# A wrong attempt: twelve context variables at the three-variable rate

**The attempt below is wrong.** It concludes that adding nine weak context variables to my neighbour search improves a just-in-time prediction of plating overburden. Under the same premises they make it worse.

## Premises

I scale line width, pattern density and bath age to $[-1,1]$ and call them $\mathbf x$. I scale $q=9$ weak variables $z_j$ likewise. All twelve are independent and uniform over $N=$ 20000 historical runs. My model overburden is

$$y=m_0+\mathbf g\cdot\mathbf x+\tfrac12\mathbf x^{T}H\mathbf x+b\sum_{j=1}^{q}z_j+\varepsilon .$$

I assume a total curvature $C=\operatorname{tr}H=$ 30 nm, a weak slope $b=$ 0.5 nm, and independent zero-mean noise of standard deviation $\sigma=$ 20 nm. All results belong to this model.

I predict at the centre, using an unweighted least-squares plane through the runs in a window of half-width $h\le1$ in each of the $p$ variables used. I replace the window's run count $n$ and sample moments by their expectations, taking the limit $n\gg p+1$. The mean-square error $M$ is measured from the noise-free overburden.

By symmetry the constant regressor is orthogonal to the linear ones, so the fitted intercept is the window mean. Linear and cross terms average to zero, and $\langle x_i^2\rangle=h^2/3$. For noise variance $s^2$,

$$\text{bias}=\frac{Ch^2}{6},\qquad M=\frac{C^2h^4}{36}+\frac{s^2}{n}.\tag{1}$$

## The attempt (wrong)

I start with three variables, for which $n=Nh^3$. Minimising (1) gives

$$h^7=\frac{27s^2}{NC^2},\qquad M_3(s^2)=\frac{7C^2h^4}{108}.\tag{2}$$

The omitted variables add $\tau^2=qb^2/3$ to the noise. I charge another $\tau^2$ for missing their effect on the predicted run. This is the average over $z$; at the centre the miss is zero, so the charge favours the longer model. The baseline is

$$M_{\rm short}=M_3(\sigma^2+\tau^2)+\tau^2,$$

a root-mean-square (rms) error of 1.26 nm.

Now I put all twelve variables into both the window and the plane.

- **A.** The new variables have no curvature, so the bias is unchanged.
- **B.** The plane fits their slopes, so both $\tau^2$ terms disappear.
- **C.** They barely affect the overburden, so I keep $n=Nh^3$.

Then (2) applies with $s=\sigma$, giving $h=$ 0.347.

**Wrong answer:** the rms error drops to 0.917 nm, and $M$ still falls as $N^{-4/7}$.

## The symptom

I count the runs available to this fit. Step C promises 832. But a run passes each coordinate's test with probability $h$, and it has to pass twelve independent tests. The expected count is therefore $Nh^{12}=$ 0.060, and the window is empty with probability $(1-h^{12})^N=$ 0.94. My plane needs at least 13 runs to determine its coefficients.

## The faulty line

Step C is the fault; A and B hold. The window selects runs by their coordinates, whatever those coordinates do to the overburden. Each added variable multiplies the count by $h$, even when $b=0$.

## The mended derivation

With $n=Nh^p$ and $s=\sigma$, equation (1) becomes

$$M(h)=\frac{C^2h^4}{36}+\frac{\sigma^2}{Nh^p}.$$

It diverges at both ends of $h>0$ and has one stationary point, where $C^2h^3/9=p\sigma^2/(Nh^{p+1})$. Hence

$$h_*=\left(\frac{9p\,\sigma^2}{NC^2}\right)^{1/(p+4)},\qquad M_p=\frac{p+4}{36p}\,C^2\left(\frac{9p\,\sigma^2}{NC^2}\right)^{4/(p+4)}.\tag{3}$$

This requires $C\ne0$, $h_*\le1$ and $Nh_*^p\gg p+1$. For $p=3$ it reproduces (2).

The best bandwidth scales as $N^{-1/(p+4)}$ and $M_p$ as $N^{-4/(p+4)}$, which is $N^{-1/4}$ for twelve variables. Halving $\sqrt{M_p}$ takes $2^{(p+4)/2}$ times as many runs: a factor of 11.3 for $p=3$, and 256 for $p=12$.

## The size of the error

| Calculation | $h$ | Runs in window | rms error (nm) |
|---|---|---|---|
| Three variables | 0.347 | 833 | 1.26 |
| Twelve, wrong | 0.347 | 832 (claimed) | 0.917 |
| Twelve, mended | 0.686 | 217 | 2.72 |

Both valid windows fit inside the data range and hold more than ten runs per coefficient.

The number of runs $N$ varies in the plot, which follows the three rms errors of the table at their best $h$, with $C=$ 30 nm, $\sigma=$ 20 nm and $b=$ 0.5 nm held fixed. The wrong curve falls as $N^{-2/7}$ but the mended one only as $N^{-1/8}$, so it reaches the 0.917 nm I promised almost four decades beyond my 20000 runs. The baseline levels off at the charge $\tau=$ 0.866 nm, and the mended curve stays above it until both are close to that level.

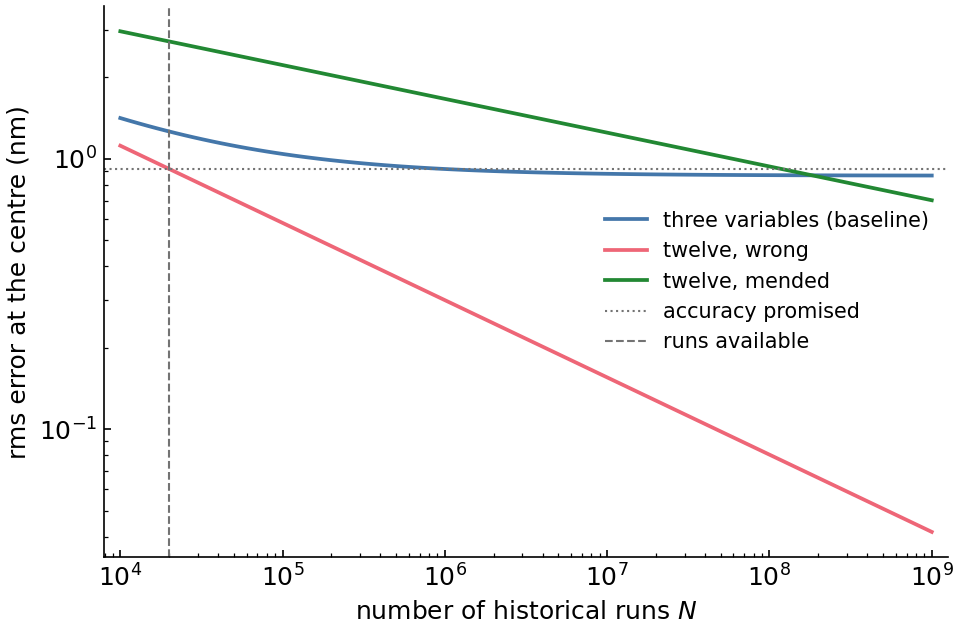

I understated the twelve-variable rms error by a factor of 2.96. Instead of a gain, the added variables give 2.15 times the baseline rms error: the window has to widen to collect runs, and the bias grows to 2.35 nm. Reaching the accuracy I promised would take $N[M_{12}/M_3(\sigma^2)]^4=$ 1.2 × 10⁸ runs.

Solving $M_{\rm short}=M_{12}$ for the slope shows that, in this comparison, the nine variables earn their place in the search when $|b|$ exceeds 1.48 nm.

I can also keep their slopes in the plane while leaving the window at full width in every $z_j$. Then $n=Nh^3$ is true and (2) holds with $s=\sigma$. That different estimator relies on the premise that the $z_j$ enter linearly: a term $\kappa z_j^2/2$ would add a bias $\kappa/6$ that does not shrink with $h$.